# The string index in the Kondo free energy: a wrong residual entropy and its repair

## 1. A wrong attempt

**Wrong from the outset.** The attempt in this section takes the impurity free energy from the function $\eta_S$, and its result (W2) is false. Equations (1) to (3), which it uses, are correct and are obtained in Section 4.

**At the model.** One channel of conduction electrons with linear dispersion is coupled to an impurity spin $S$ by an isotropic antiferromagnetic exchange. As a model of a Mn impurity we assume a spin of 2.5, written $S=5/2$, and the numbers below belong to this model. We set $k_B=\hbar=1$ and write $\mathcal S$ for the impurity entropy. A magnetic field adds the energy $-hS^z_{\rm tot}$ with $h\ge0$, the $g$-factors of electrons and impurity being equal.

At fixed band cutoff the Kondo scale $T_0$ vanishes with the exchange coupling. We work in the scaling limit, in which the cutoff goes to infinity at fixed $T_0$, $T$ and $h$. The impurity free energy $F_{\rm imp}$ is measured from the impurity's share of the zero-field ground-state energy.

**At the integral equations.** The thermodynamic Bethe ansatz determines positive functions $\eta_n(\zeta)$ of a real rapidity $\zeta$, with $n=1,2,3,\dots$ With $L_n=\ln(1+\eta_n)$ and $L_0=0$ they obey

$$\ln\eta_n=s*(L_{n+1}+L_{n-1})-\delta_{n,1}\frac{2T_0}{T}e^{\zeta},\qquad s(\zeta)=\frac1{2\pi\cosh\zeta},\tag{1}$$

$$\lim_{n\to\infty}(L_{n+1}-L_n)=\frac hT.\tag{2}$$

The star is the convolution $(s*f)(\zeta)=\int s(\zeta-\zeta')f(\zeta')\,d\zeta'$, and all integrals run over the real line. Since $\int s\,d\zeta=1/2$, convolution with $s$ halves a constant.

**At the two plateaus.** Let $h=0$ and hold $\zeta$ fixed. For $T/T_0\to\infty$ the driving term in (1) disappears, and for $T/T_0\to0$ it forces $\eta_1$ to zero. The functions then approach the constants

$$1+\eta_n=(n+1)^2\quad(T/T_0\to\infty),\qquad 1+\eta_n=n^2\quad(T/T_0\to0).\tag{3}$$

**At the free energy (wrong).** The attempt treats the subscript as a spin label and writes

$$F^{\rm wrong}_{\rm imp}=-T\int s(\zeta)\ln\bigl[1+\eta_S(\zeta)\bigr]\,d\zeta.\tag{W1}$$

A plateau $1+\eta=k^2$ gives the free energy $-T\ln k$ and the entropy $\ln k$. Putting $n=S=5/2$ into (3), the attempt concludes

$$\mathcal S^{\rm wrong}(\infty)=\ln(S+1)=\ln\tfrac72,\qquad \mathcal S^{\rm wrong}(0)=\ln S=\ln\tfrac52.\tag{W2}$$

These wrong values are 1.25 at high temperature and 0.916 at zero temperature.

## 2. The symptom

**At the high-temperature value: count the states.** Equation (1) contains $T_0$ in the ratio $T_0/T$. The limit $T\to\infty$ at fixed $T_0$ is therefore the limit $T_0\to0$ at fixed $T$, in which the impurity is decoupled. A decoupled spin $5/2$ has six states of equal energy, so its entropy is $\ln6$, or 1.79. The attempt gives $e^{\mathcal S}=7/2$ states. This contradiction needs no knowledge of the strong-coupling regime.

**At the low-temperature value: try spin one half.** For $S=1/2$ the same reasoning gives $1+\eta_{1/2}=1/4$ at zero temperature. That makes $\eta$ equal to $-3/4$, although the $\eta_n$ are positive. The residual entropy becomes $\ln(1/2)$, whereas an impurity bound into a singlet has entropy zero.

**At a check that the error passes.** For constants, (1) without its driving term reads

$$\eta_n^2=(1+\eta_{n+1})(1+\eta_{n-1}).$$

The first plateau gives $\eta_n=n(n+2)$ and turns both sides into $n^2(n+2)^2$ for any real $n$. The second plateau is the first with $n$ lowered by one. Substitution into this recursion therefore succeeds at $n=5/2$ and cannot expose the slip.

## 3. The faulty line

**At (W1).** The fault is the subscript. The index $n$ is the length of a string, that is, the number of reversed spins bound together in it. The impurity couples to the length $2S$, which is the number of times its own spin can be lowered. The line must read

$$F_{\rm imp}=-T\int s(\zeta)\ln\bigl[1+\eta_{2S}(\zeta)\bigr]\,d\zeta.\tag{4}$$

For $S=5/2$ the required function is $\eta_5$. The system (1) contains no function $\eta_{5/2}$, so (W1) defines no free energy between the two limits. The attempt obtained numbers because the closed forms (3) accept a non-integer $n$. For integer $S$, line (W1) does define a free energy, but by (4) it is that of an impurity of spin $S/2$.

## 4. The mended derivation

**At the premises.** We start from the Bethe-ansatz solution of the model. With

$$e_m(\zeta)=\frac{\zeta+i\pi m/2}{\zeta-i\pi m/2},$$

a state of $N$ electrons and the impurity, with $M$ spins lowered from the fully polarised state, has rapidities $\zeta_1,\dots,\zeta_M$ that satisfy

$$e_1(\zeta_\alpha-\zeta_e)^N\,e_{2S}(\zeta_\alpha)=\prod_{\beta\ne\alpha}e_2(\zeta_\alpha-\zeta_\beta).\tag{5}$$

Its spin component is $S^z_{\rm tot}=N/2+S-M$. The impurity sits at rapidity zero and the electrons at $\zeta_e$, which grows as the coupling weakens.

We take $N\to\infty$ and adopt the string hypothesis: the roots form strings $\zeta+i\pi(n+1-2j)/2$, $j=1,\dots,n$, with real centres $\zeta$. The densities of occupied and vacant centres are $\rho_n$ and $\rho_n^h$. From the same solution we take the spin excitation energy, which is carried by the holes among the 1-strings. In the scaling limit each costs $\varepsilon(\zeta)=2T_0e^\zeta$, with $T_0\propto e^{-\zeta_e}$; this fixes the normalisation of $T_0$. The charge sector decouples and does not contribute to $F_{\rm imp}$.

**At the factor $e_{2S}$: where the 2 enters.** The impurity appears in the transfer matrix through the operator $\zeta+i\pi\,\boldsymbol\sigma\cdot\mathbf S$, where $\boldsymbol\sigma$ are the Pauli matrices of an auxiliary spin. On the state $S^z=S$ its diagonal entries are $\zeta+i\pi S$ and $\zeta-i\pi S$. Their ratio is $e_m$ with $m/2=S$. For an electron the same rule gives $e_1$, so the subscript is twice the spin for both kinds of particle.

**At the product over a string.** Multiply $e_m$ over the $n$ members of a string. In units of $i\pi/2$, the numerators are shifted by $p=m-n+1,\,m-n+3,\dots,m+n-1$, and the denominators by the negatives of these numbers. The product is therefore $\prod_p e_p(\zeta)$. For $n>m$ the terms with $|p|<n-m$ cancel, because $e_pe_{-p}=1$ and $e_0=1$. In either case

$$\prod_{j=1}^n e_m\!\left(\zeta+\tfrac{i\pi}{2}(n+1-2j)\right)=\prod_{l=1}^{\min(n,m)}e_{n+m+1-2l}(\zeta).\tag{6}$$

Each factor $e_p$ contributes to the density of allowed centres the phase derivative

$$a_p(\zeta)=\frac{i}{2\pi}\frac{d\ln e_p}{d\zeta}=\frac{p/2}{\zeta^2+(\pi p/2)^2}.$$

Define $\hat f(\omega)=\int e^{i\omega\zeta}f(\zeta)\,d\zeta$ and $q=e^{-\pi|\omega|/2}$. Then $\hat a_p=q^p$ and $\hat s=q/(1+q^2)$. The phase derivative $K_{nm}$ of the product (6) is a sum of the $a_p$, and its transform is a geometric series:

$$\hat K_{nm}=\sum_{l=1}^{\min(n,m)}q^{\,n+m+1-2l}=\frac{q\left(q^{|n-m|}-q^{\,n+m}\right)}{1-q^2}.\tag{7}$$

In particular $K_{0m}=0$ and $\int K_{nm}\,d\zeta=\min(n,m)$.

**At the identity that selects one string length.** Both $q^n$ and $q^{-n}$ solve $X_n=\hat s\,(X_{n+1}+X_{n-1})$. As a function of $n$, (7) therefore solves this relation except at the kink $n=m$. There the mismatch is

$$\frac{q}{1-q^2}\,(1-2q\hat s)=\frac{q}{1+q^2}=\hat s.$$

Transforming back gives

$$K_{nm}-s*(K_{n+1,m}+K_{n-1,m})=\delta_{nm}\,s.\tag{8}$$

**At the counting of strings.** By (6), the product of $e_2$ over an $n$-string is $e_{n+1}e_{n-1}$. A second product, over an $m$-string, then has the phase derivative $K_{n+1,m}+K_{n-1,m}$. The logarithmic derivative of (5), multiplied over an $n$-string, is thus

$$\rho_n+\rho_n^h+\sum_m(K_{n+1,m}+K_{n-1,m})*\rho_m=NK_{n1}(\zeta-\zeta_e)+K_{n,2S}(\zeta).\tag{9}$$

In this form the impurity term appears for every $n$. By (8), the transform of the left side is $\hat\rho_n^h+\sum_m\hat K_{nm}\hat\rho_m/\hat s$. Now subtract from equation $n$ the sum of equations $n+1$ and $n-1$ convolved with $s$, and use (8) on both sides. With $\rho_0^h=0$ the result is

$$\rho_n+\rho_n^h=b_n+s*(\rho_{n+1}^h+\rho_{n-1}^h),\qquad b_n=N\delta_{n,1}\,s(\zeta-\zeta_e)+\delta_{n,2S}\,s(\zeta).\tag{10}$$

The electrons are now a source in the row $n=1$, and the impurity is a source in the row $n=2S$.

**At the minimisation.** Put $\eta_n=\rho_n^h/\rho_n$. Distributing strings and holes over the allowed centres gives the entropy per unit rapidity

$$w_n=(\rho_n+\rho_n^h)\ln(\rho_n+\rho_n^h)-\rho_n\ln\rho_n-\rho_n^h\ln\rho_n^h=(\rho_n+\rho_n^h)L_n-\rho_n^h\ln\eta_n.$$

Its variation has the same form, $\delta w_n=L_n\,\delta(\rho_n+\rho_n^h)-\ln\eta_n\,\delta\rho_n^h$. The free energy of the spin sector is

$$F=\int\varepsilon\rho_1^h\,d\zeta-hS^z_{\rm tot}-T\sum_n\int w_n\,d\zeta.$$

Insert (10) for $\rho_n+\rho_n^h$. Because $s$ is even, each convolution can be moved from the hole density onto $L_n$. Shifting the summation index leaves a remainder at large $n$, which cancels the Zeeman term as the next comment shows. What is left is

$$F=-T\sum_n\int b_nL_n\,d\zeta+T\sum_n\int\rho_n^hG_n\,d\zeta,\tag{11}$$

$$G_n=\ln\eta_n-s*(L_{n+1}+L_{n-1})+\delta_{n,1}\frac{\varepsilon}{T}.$$

The sources $b_n$ are fixed, so the same steps give $\delta F=T\sum_n\int G_n\,\delta\rho_n^h\,d\zeta$. Stationarity requires $G_n=0$, which is (1), and this removes the second sum in (11). The equations $G_n=0$ do not contain $S$. The impurity's share of $F$ is therefore the term with the source $\delta_{n,2S}\,s$, and that term is (4).

**At the end of the sum: where the field goes.** Cutting the sums at $n=\ell$ leaves the remainder

$$-T\int\left(L_\ell\;s*\rho_{\ell+1}^h-L_{\ell+1}\;s*\rho_\ell^h\right)d\zeta.$$

We take the hole densities to converge fast enough that $\int L_\ell\;s*(\rho^h_{\ell+1}-\rho^h_\ell)\,d\zeta$ tends to zero, and we take (2) to hold uniformly in $\zeta$. The remainder then tends to $(h/2)\lim_\ell\int\rho_\ell^h\,d\zeta$. Integrating (9) at large $n$, with $M=\sum_m m\int\rho_m\,d\zeta$, gives

$$\lim_{n\to\infty}\int\rho_n^h\,d\zeta=N+2S-2M=2S^z_{\rm tot}.$$

The remainder is thus $+hS^z_{\rm tot}$. Condition (2) makes it cancel the Zeeman term, in $F$ and in $\delta F$ alike.

**At the scaling with $T/T_0$.** Set $t=\ln(T/T_0)$ and $y=\zeta-t$. The driving term becomes $2e^y$, and the convolutions are unchanged by the shift. Hence $L_n(\zeta)=\tilde L_n(y)$, where the functions $\tilde L_n$ have $h/T$ as their one parameter. Equation (4) becomes

$$\frac{F_{\rm imp}}{T}=-\int s(y+t)\,\tilde L_{2S}(y)\,dy.\tag{12}$$

For given $S$ and $h=0$, the ratio $F_{\rm imp}/T$ is therefore a universal function of $T/T_0$: coupling and cutoff enter through $T_0$ and nowhere else. The kernel in (12) is centred at $y=-t$, so high temperature samples $y\to-\infty$ and low temperature samples $y\to+\infty$.

**At the step from free energy to entropy.** At $h=0$ the derivative $\mathcal S=-\partial F_{\rm imp}/\partial T$ acts on the prefactor $T$ and on the kernel in (12):

$$\mathcal S=\int\bigl[s(\zeta)+s'(\zeta)\bigr]\,\tilde L_{2S}(\zeta-t)\,d\zeta.$$

We take each $\tilde L_n$ to be bounded and to have limits at $y\to\pm\infty$ that obey (2). Dominated convergence, with $\int s\,d\zeta=1/2$ and $\int s'\,d\zeta=0$, then gives

$$\mathcal S(\infty)=\tfrac12\tilde L_{2S}(-\infty),\qquad \mathcal S(0)=\tfrac12\tilde L_{2S}(+\infty).\tag{13}$$

**At the plateaus: why these constants.** For $y\to-\infty$ write $1+\eta_n=Q_n^2$ with $Q_n>0$. Equation (1) reduces to

$$Q_n^2-1=Q_{n+1}Q_{n-1},\qquad Q_0=1.$$

Subtracting two neighbouring equations shows that $(Q_{n+1}+Q_{n-1})/Q_n$ does not depend on $n$. At $n=1$ it equals $Q_1$, because $Q_2=Q_1^2-1$. The recursion is therefore linear, $Q_{n+1}+Q_{n-1}=Q_1Q_n$.

If $Q_1=2\cos\theta<2$, its solution $\sin[(n+1)\theta]/\sin\theta$ turns negative at some $n$ and is excluded. Thus $Q_1=2\cosh x$ with $x\ge0$, and $Q_n=\sinh[(n+1)x]/\sinh x$. For this solution $L_{n+1}-L_n\to2x$, so (2) fixes $x=h/2T$.

For $y\to+\infty$ the driving term goes to $-\infty$ while the convolution stays bounded. Hence $\eta_1\to0$ and $Q_1=1$. The equations for $n\ge2$ are the previous ones with $Q_1$ in the role of $Q_0$, so the solution is shifted by one step:

$$Q_n(-\infty)=\frac{\sinh[(n+1)x]}{\sinh x},\qquad Q_n(+\infty)=\frac{\sinh nx}{\sinh x}.\tag{14}$$

As $x\to0$ these become $n+1$ and $n$, which proves (3).

**At the result.** Equations (13) and (14) with $n=2S$ give, in zero field,

$$\boxed{\;\mathcal S(\infty)=\ln(2S+1),\qquad \mathcal S(0)=\ln 2S\;}\tag{15}$$

For $S=5/2$ the entropy goes from $\ln6$ at high temperature to $\ln5$ at zero temperature. At fixed $h/T$, equations (12) and (14) give the high-temperature limit

$$e^{-F_{\rm imp}/T}\to\frac{\sinh[(2S+1)x]}{\sinh x}=\sum_{m=-S}^{S}e^{mh/T}.$$

This is the partition function of the decoupled spin, so the symptom of Section 2 is gone. The low-temperature limit is the same expression with $S$ replaced by $S-1/2$. The single channel screens half a unit of spin, and for $S=1/2$ the residual entropy is zero.

**At the residual entropy: two further counts.** Take $N$ odd and the state with 1-strings alone and no holes among them, which has zero excitation energy. Integrating (9) for $n=1$ gives $2M=N+1$, so $S^z_{\rm tot}=S-1/2$. Bethe states are highest-weight states of the total spin, so this state heads a multiplet of $2S$ members.

In the strong-coupling picture the impurity binds one electron of spin $\mathbf s_e$ through $J\,\mathbf S\cdot\mathbf s_e$ with $J>0$. The level of total spin $S-1/2$ lies at $-J(S+1)/2$, and that of total spin $S+1/2$ lies at $JS/2$. For $S=5/2$ there are five states at $-7J/4$ and seven at $5J/4$. Both counts give the five ground states required by (15).

## 5. The size of the error for spin 5/2

**At the quantities compared.** In the limits $T/T_0\to\infty$ and $T/T_0\to0$, taken at fixed $h/T$, each free energy, right or wrong, has the form

$$F_k=-T\ln\frac{\sinh kx}{\sinh x},\qquad x=\frac h{2T}.$$

The correct values of $k$ are $6$ at high and $5$ at low temperature. The slip replaces them by $7/2$ and $5/2$. The expansion

$$-\frac{F_k}{T}=\ln k+\frac{k^2-1}{6}x^2+\dots$$

gives the zero-field entropy $\ln k$. With $\chi=-\partial^2F_k/\partial h^2$ at $h=0$, it also gives the Curie constant $T\chi=(k^2-1)/12$. The moment $-\partial F_k/\partial h$ tends to $(k-1)/2$ for $x\to\infty$. Since the limit in $T/T_0$ is taken first, this value applies for $T_0\ll T\ll h$ at high temperature and for $T\ll h\ll T_0$ at low temperature.

The moment $-\partial F_k/\partial h$ is plotted against $h/T$ for $S=5/2$ in the limits of high and low $T/T_0$, with the correct $k=6$ and $5$ and the wrong $k=7/2$ and $5/2$. The correct curves saturate at 2.50 and 2.00, the wrong ones at 1.25 and 0.75. At every $h/T>0$ shown, the attempt gives even the decoupled impurity a smaller moment than the screened impurity really has.

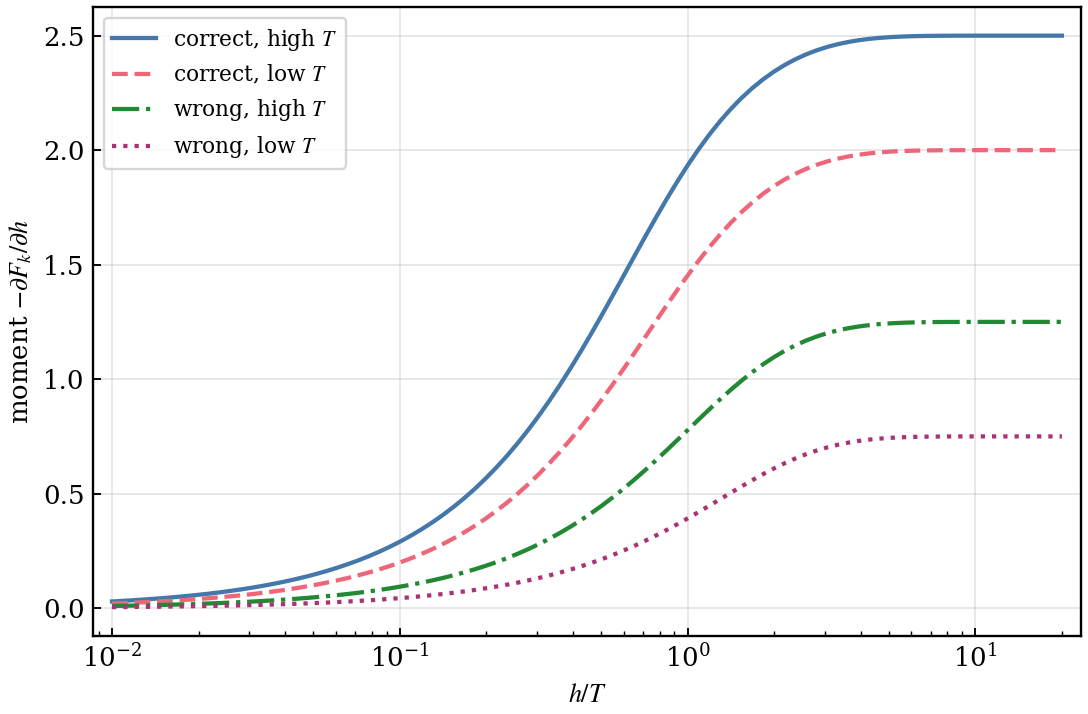

| Quantity | Correct, $\eta_{2S}$ | Wrong, $\eta_S$ | Wrong / correct |
|---|---|---|---|
| Entropy, high $T$ | 1.79 | 1.25 | 0.699 |
| Residual entropy | 1.61 | 0.916 | 0.569 |
| $\mathcal S(\infty)-\mathcal S(0)$ | 0.182 | 0.336 | 1.85 |
| Curie constant, high $T$ | 2.92 | 0.938 | 0.321 |
| Curie constant, low $T$ | 2 | 0.438 | 0.219 |
| Moment for $T_0\ll T\ll h$ | 2.50 | 1.25 | 0.500 |
| Moment for $T\ll h\ll T_0$ | 2 | 0.750 | 0.375 |

**At the residual entropy.** The error is $\ln S-\ln2S=-\ln2$, whatever the spin. For $S=5/2$ the wrong value is too small by 43.1 percent. Per mole of impurities the model's residual entropy is 13.4 J/(mol K), and the attempt gives 7.62 J/(mol K).

**At the specific heat.** The high-temperature entropy is too small by $\ln(12/7)$, or 0.539, which is less than the deficit $\ln2$ at zero temperature. The entropy released on cooling therefore comes out too large. In terms of the impurity specific heat $C_{\rm imp}=T\,d\mathcal S/dT$, it is

$$\int_0^\infty\frac{C_{\rm imp}}{T}\,dT=\ln\frac{2S+1}{2S}=\ln\frac65.$$

The attempt gives $\ln(7/5)$, an excess of 84.5 percent.

**At two repairs that fail.** Rescaling $T_0$ shifts $t$ in (12) by a constant and leaves both limits unchanged, so it alters no entry of the table. Rounding the index $5/2$ to $2$ or $3$ produces a function that exists, but by (4) it describes an impurity of spin $1$ or $3/2$, with residual entropy $\ln2$ or $\ln3$. The residual entropy $\ln5$ of the spin-$5/2$ model requires $n=5$.